# Propulsion and deformation of a tin drop: a three-mode model

## Premises

A pre-pulse plasma presses on an inviscid, incompressible sphere at rest, of radius $R$, density $\rho$ and constant mass $M=4\pi\rho R^3/3$. The origin is at the centre, $z$ points towards the laser, and $\mu=\cos\theta=z/r$.

Take the impulsive limit: the surface does not move during the push, and advection and surface tension contribute no impulse. Let $\Pi$ be the time integral of the pressure, with axisymmetric surface value $p(\mu)$. Euler's equation and incompressibility give, just after the push,

$$\mathbf u=-\nabla\Pi/\rho,\qquad \nabla^2\Pi=0 .$$

## Three modes

Keep three Legendre terms, $p=a_0+a_1P_1(\mu)+a_2P_2(\mu)$, with $a_1>0$. The regular harmonic solution is

$$\Pi=a_0+a_1\frac zR+a_2\frac{2z^2-x^2-y^2}{2R^2}.$$

Its gradient gives a translation plus a uniform strain; $a_0$ drives no flow:

$$\mathbf u=(sx,\;sy,\;-U-2sz),\qquad U=\frac{a_1}{\rho R},\quad s=\frac{a_2}{\rho R^2}.$$

Volume averages are $\langle x\rangle=\langle y\rangle=\langle z\rangle=0$ and $\langle x^2\rangle=\langle y^2\rangle=\langle z^2\rangle=R^2/5$. Hence the centre of mass recedes from the laser at speed $U$, and the cross term in $\tfrac12M\langle u^2\rangle$ vanishes. The kinetic energy splits into propulsion and deformation parts:

$$E_{\rm cm}=\tfrac12MU^2,\qquad E_{\rm def}=\tfrac35Ms^2R^2,\qquad \frac{E_{\rm def}}{E_{\rm cm}}=\frac65\,\frac{a_2^2}{a_1^2}.\tag{1}$$

## Plasma wrapping round the equator

Model the broad beam by an impulse per area $J$ at the lit pole, $wJ$ at the equator and zero at the rear pole. These three values fix

$$a_0=\frac{1+4w}{6}J,\qquad a_1=\frac J2,\qquad a_2=\frac{1-2w}{3}J .$$

Since $dp/d\mu=J[\tfrac12+(1-2w)\mu]$, the load falls monotonically from front to rear for $\tfrac14\le w\le\tfrac34$. Equation (1) becomes

$$\frac{E_{\rm def}}{E_{\rm cm}}=\frac8{15}(1-2w)^2 .$$

In this range deformation takes at most $2/17$ of the total kinetic energy. The drop starts to flatten for $w<\tfrac12$, translates rigidly at $w=\tfrac12$, and starts to elongate along the beam for $w>\tfrac12$.

The deformation energy vanishes at $w=\tfrac12$ and rises symmetrically on either side, towards flattening on the left and elongation on the right. The curves show it relative to the propulsion energy and to the total kinetic energy over the range of monotonic loads, at whose ends they reach $2/15$ and $2/17$ respectively. Neither curve depends on $R$, $\rho$ or $J$.

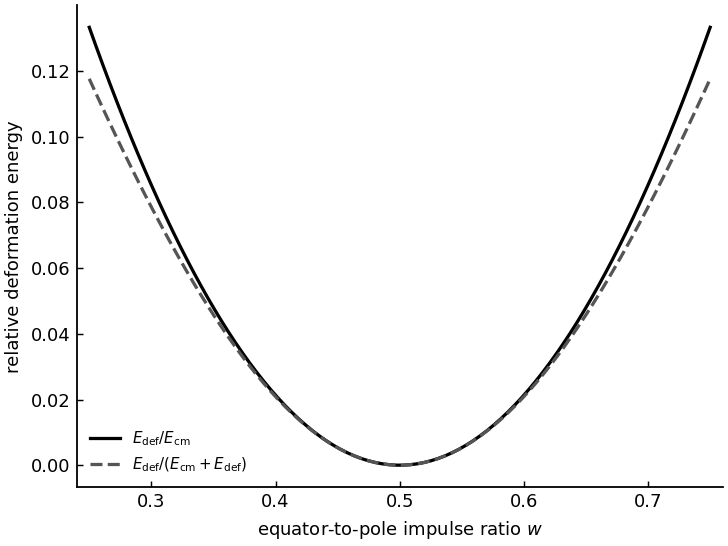

For a model drop assume $R=25$ µm, $\rho=7000$ kg/m³, $J=5$ Pa s and the values of $w$ below. Independently of $w$, $U$ = 14.3 m/s and $E_{\rm cm}$ = 46.7 nJ.

| $w$ | Equatorial radial speed $sR$ (m/s) | $E_{\rm def}$ (nJ) | $E_{\rm def}/E_{\rm cm}$ |
|---|---|---|---|
| 0.25 | 4.76 | 6.23 | 0.133 |
| 0.375 | 2.38 | 1.56 | 0.0333 |
| 1/2 | 0 | 0 | 0 |
| 0.75 | −4.76 | 6.23 | 0.133 |

## General statement

For $p=\sum_l a_lP_l(\mu)$ the interior solution is $\Pi=\sum_l a_l(r/R)^lP_l(\mu)$. Green's identity and $\int_{-1}^1P_lP_m\,d\mu=2\delta_{lm}/(2l+1)$ give the kinetic energy

$$E=\frac1{2\rho}\oint\Pi\,\partial_r\Pi\,dS=\frac{2\pi R}{\rho}\sum_l\frac{l\,a_l^2}{2l+1}.$$

The momentum along $z$, $-\oint p\,\mu\,dS=-4\pi R^2a_1/3$, involves $a_1$ alone. Thus $E_{\rm cm}=2\pi Ra_1^2/(3\rho)$, which is the $l=1$ term, and

$$\frac{E_{\rm def}}{E_{\rm cm}}=\sum_{l\ge2}\frac{3l}{2l+1}\,\frac{a_l^2}{a_1^2}.\tag{2}$$

Equation (1) is the $l=2$ term of (2). No term is negative, so (1) is a lower bound for any load with the same $a_2/a_1$.

For example, the narrower load $p=J(1+\mu)^3/8$ has $(a_0,a_1,a_2,a_3)=(5,9,5,1)J/20$. Equation (1) gives 0.370; the $l=3$ term adds 0.0159, for a full ratio of 0.386.